Dear Ingrid,

A tilted silicon facet throws light sideways, adds dose at a nearby resist edge and moves that edge. The problem below works out how far this light reaches and how much linewidth it costs, for a KrF implant resist whose edges lie over shallow trench isolation.

## Problem

Parallel lines of positive resist, with pitch $p$ and nominal width $p/2$, are to remain over the isolation trenches. The active silicon strips lie in the spaces between them. During exposure the resist fills the spaces too, and its top surface is flat.

Along both borders of each active strip the silicon corner is a plane facet. Its normal leans by an angle $\varphi$ from the vertical towards the trench. The trench oxide is recessed below the facet, so the reflected light runs in resist alone. The facet centre lies at depth $D$ below the resist surface and at lateral distance $s$ from the nominal edge of the nearest line.

| Quantity | Value | Status |
|---|---|---|
| Vacuum wavelength $\lambda$ | 248 nm | given |
| Pitch $p$ | 800 nm | given |
| Facet depth $D$ | 400 nm | given |
| Facet tilt $\varphi$ | 12° | given |
| Distance from facet to edge $s$ | 100 nm | given |
| Permitted linewidth loss $\Delta_{\max}$ | 8 nm | given |
| Resist refractive index $n$ | 1.75 | assumed |
| Image contrast $m$ | 0.8 | assumed |
| Transfer fraction $\eta$ | 0.03 | assumed |

The direct image has the same form at every depth in the resist:

$$I(x)=I_m\,[1-m\cos(kx)],\qquad k=\frac{2\pi}{p},$$

where $x$ is measured from the centre of a line and $I_m$ is the mean intensity. Resist is removed wherever the local dose exceeds a threshold, which is set so that the nominal edge stands at $x=p/4$.

The transfer fraction $\eta$ is the net dose that the facet adds at the edge, divided by the direct dose at the facet centre. It lumps together reflectance, spreading, absorption and interference. The added dose is taken as uniform over the interval through which the edge moves.

Find:

1. the lateral reach of vertically incident light, and the height at which it crosses the nominal edge;
2. the change in reach when the inclination of the imaging beams is included;
3. the linewidth loss at the height of the notch, where the reflected light crosses the edge;
4. the largest $\eta$ that respects the permitted loss.

I use ray optics for the reflected path and follow each ray to its first arrival at the resist surface. Flat surfaces return no light in this model.

## Solution

### 1. Reach of vertical light

Let $u$ point from the facet towards the line and $z$ point upwards. The incoming direction and the facet normal are

$$\mathbf d=(0,-1),\qquad \mathbf n=(\sin\varphi,\cos\varphi).$$

Specular reflection reverses the component of $\mathbf d$ along $\mathbf n$:

$$\mathbf r=\mathbf d-2(\mathbf d\cdot\mathbf n)\,\mathbf n=(\sin2\varphi,\ \cos2\varphi).$$

The reflected ray therefore leaves at $2\varphi$ from the vertical. It travels upwards if $\cos2\varphi>0$, which for a positive tilt below $\pi/2$ means $\varphi<\pi/4$. At height $z$ above the facet centre it has moved sideways by $u=z\tan2\varphi$. This grows with $z$, so the largest displacement on the first pass is the one at the surface, $z=D$:

$$u_{\max}=D\tan2\varphi.$$

With the data, $u_{\max}$ = 400 nm × tan(24°) = 178 nm. This exceeds $s$, so the ray meets the nominal edge inside the resist. The crossing height above the facet centre is

$$h=\frac{s}{\tan2\varphi},$$

which gives $h$ = 225 nm, or 175 nm below the resist surface. 

The smallest tilt that can send vertical light to the edge on the first pass follows from $u_{\max}=s$:

$$\varphi_{\min}=\tfrac12\arctan\frac{s}{D}.$$

Its value is 7.02°, below the given tilt.

### 2. Inclined imaging beams

A single vertical plane wave has no lateral intensity variation, so the image needs inclined beams. The assumed sinusoid can be built from two waves at angles $\pm\theta$ in the resist, with electric field parallel to the lines. Their lateral wavenumbers are $\pm(2\pi n/\lambda)\sin\theta$. For real amplitudes $a$ and $b$ with opposite signs at $x=0$, the intensity is proportional to

$$a^2+b^2-2ab\cos\!\left(\frac{4\pi n\sin\theta}{\lambda}x\right).$$

Matching the period to $p$ gives

$$\sin\theta=\frac{\lambda}{2np},\qquad m=\frac{2ab}{a^2+b^2}.$$

Both waves have the same vertical wavenumber, so without attenuation their interference pattern does not change with depth. To treat the two edges of a line alike, let two mutually incoherent source points of equal strength contribute, the second with $a$ and $b$ exchanged. Both produce the same intensity pattern.

For the data, $\theta$ = 5.08°. A wave travelling towards the line has $\mathbf d=(\sin\theta,-\cos\theta)$, and the reflection formula gives

$$\mathbf r=(\sin(2\varphi+\theta),\ \cos(2\varphi+\theta)).$$

For the other wave, $\theta$ changes sign. The two first-pass reaches are therefore

$$u_\pm=D\tan(2\varphi\pm\theta).$$

They are 137 nm and 222 nm. Both exceed $s$, so both reflected beams cross the nominal edge. Their crossing heights are $s/\tan(2\varphi\pm\theta)$, which places the crossings between 180 nm and 292 nm above the facet centre.

At what tilt does each beam begin to reach the nominal edge? The plot shows the first-pass reach against $\varphi$ for vertical light and for the two inclined beams, with $D$ = 400 nm, $\lambda$ = 248 nm, $p$ = 800 nm and $n$ = 1.75 held fixed. The beam travelling towards the line attains the distance $s$ = 100 nm at a tilt of 4.48°, vertical light at 7.02° and the beam travelling away from it only at 9.56°, so at the given tilt all three curves lie above the edge distance.

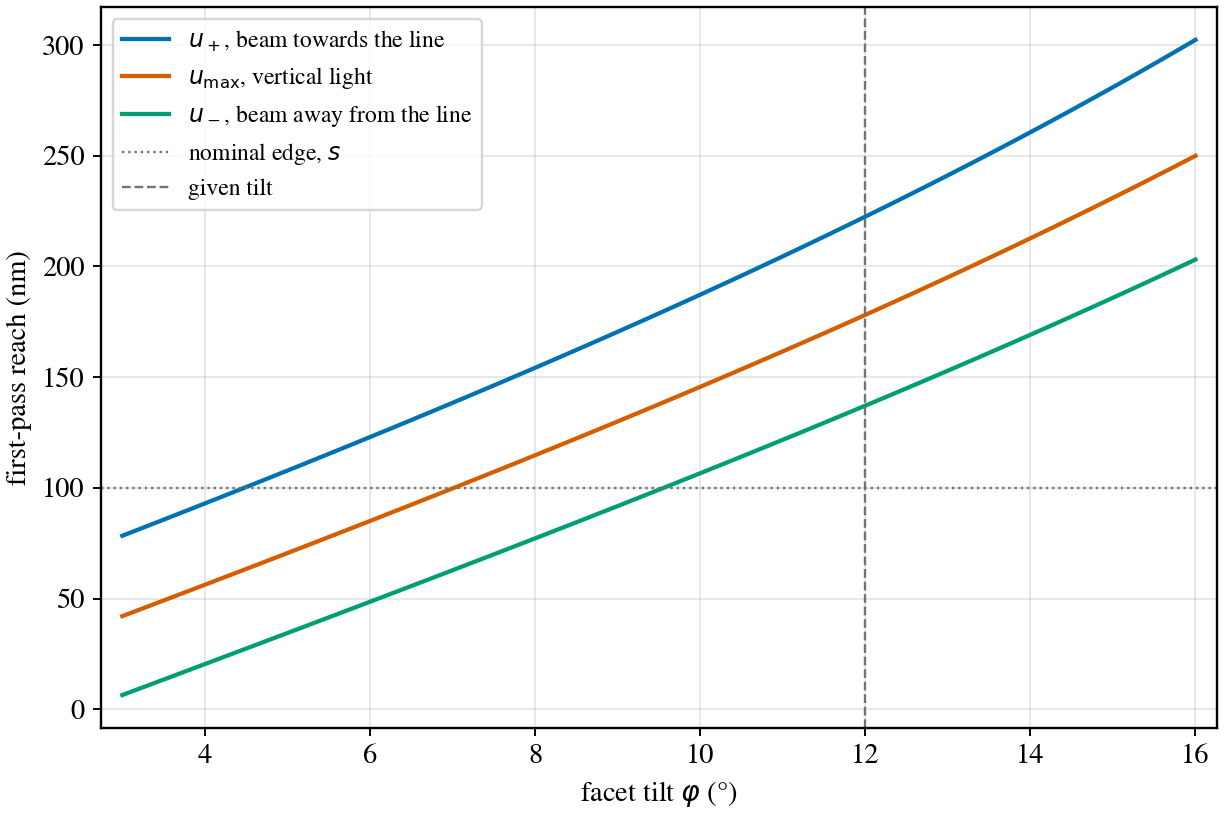

The far edge of the same line is 500 nm from the facet. This is beyond the larger reach, so on the first pass each edge receives light from its own adjacent facet and not from the facet across the line.

The surface itself sets a condition on this first-pass picture. A ray at angle $\beta$ in the resist is totally reflected at the boundary with air, of index 1, if $n\sin\beta>1$. For vertical incidence on the facet this begins at

$$\varphi_{\rm t}=\tfrac12\arcsin\frac1n,$$

or 17.4°. Here even the larger of the two reflected angles, $2\varphi+\theta$ = 29.1°, satisfies $n\sin\beta<1$, so total reflection does not occur. At a tilt above $\varphi_{\rm t}$, $D\tan2\varphi$ would still give the first-pass reach, but the totally reflected ray would continue sideways on its way down.

### 3. Linewidth loss

Consider the right-hand edge at $x_0=p/4$, where the direct dose equals the threshold. Because dose is proportional to intensity, I write the threshold as $I_{\rm th}=I(x_0)$. Let the facet add $fI_{\rm th}$, and call the new edge $x_1$. It satisfies

$$I(x_1)+fI_{\rm th}=I_{\rm th}.$$

To first order in the displacement, $I(x_1)=I_{\rm th}+I'(x_0)(x_1-x_0)$. Hence

$$\delta=x_0-x_1=\frac{f}{\mathrm{ILS}},\qquad
\mathrm{ILS}=\frac{1}{I}\frac{dI}{dx}\bigg|_{x_0}.$$

With this convention ILS, the image log-slope, has units of inverse length. The displacement is positive, so the edge moves into the line and the resist becomes narrower.

For our image, $\cos(kx_0)=0$ and $\sin(kx_0)=1$. Therefore

$$I_{\rm th}=I_m,\qquad \mathrm{ILS}=km=\frac{2\pi m}{p}.$$

Its value is 0.00628 nm⁻¹.

The next step is the relative dose $f$. The facet lies in the bright space at $x=p/4+s$, where the direct intensity is

$$I(p/4+s)=I_m[1+m\sin(ks)].$$

By definition, the facet adds $\eta$ times this intensity at the edge. Division by the edge threshold $I_m$ gives

$$f=\eta\,[1+m\sin(ks)].$$

The data give $f$ = 0.0470. It is larger than $\eta$ because the facet receives more light than the resist edge. The displacement of one edge is

$$\delta=\frac{\eta\,[1+m\sin(ks)]}{2\pi m/p},$$

or 0.0470 / (0.00628 nm⁻¹) = 7.48 nm. The mirror-image facet moves the other edge by the same amount, so the linewidth loss is

$$\Delta=2\delta=\frac{2f}{\mathrm{ILS}},$$

which is 15.0 nm.

The sinusoid also permits a check without linearisation. The new edge obeys $m\cos(kx_1)=f$. For $f<m$, the solution near the old edge is

$$\delta=\frac1k\arcsin\frac{f}{m}.$$

Its small-$f$ limit is $f/(km)$, as required. The nonlinear total loss is 15.0 nm, and it differs from the linear result by 0.0086 nm. At the height of the notch the nominal 400 nm line is therefore 385 nm wide.

### 4. Permitted transfer fraction

Set the displacement of each edge to $\Delta_{\max}/2$ in the nonlinear equation. The permitted relative dose is then $m\sin(k\Delta_{\max}/2)$, and division by the intensity factor at the facet gives

$$\eta_{\max}=\frac{m\sin(k\Delta_{\max}/2)}{1+m\sin(ks)}.$$

The result is 0.0160. The assumed transfer fraction must therefore be multiplied by 0.535 or less to meet the 8 nm limit.

## Results

- **Reach:** vertical light travels 178 nm sideways before it meets the resist surface; the inclined beams reach 137 nm and 222 nm.
- **Linewidth loss:** 15.0 nm at the notch, with both edges included.
- **Permitted transfer fraction:** at most 0.0160.

The reach of vertical light follows from the geometry; that of the inclined beams also depends on the wavelength and the assumed refractive index. The loss depends on the assumed contrast and transfer fraction, so it belongs to this model. To apply the calculation to your wafer, replace all three assumed inputs, and any given value that differs, with values for your own stack and image.

Yours,

Henrik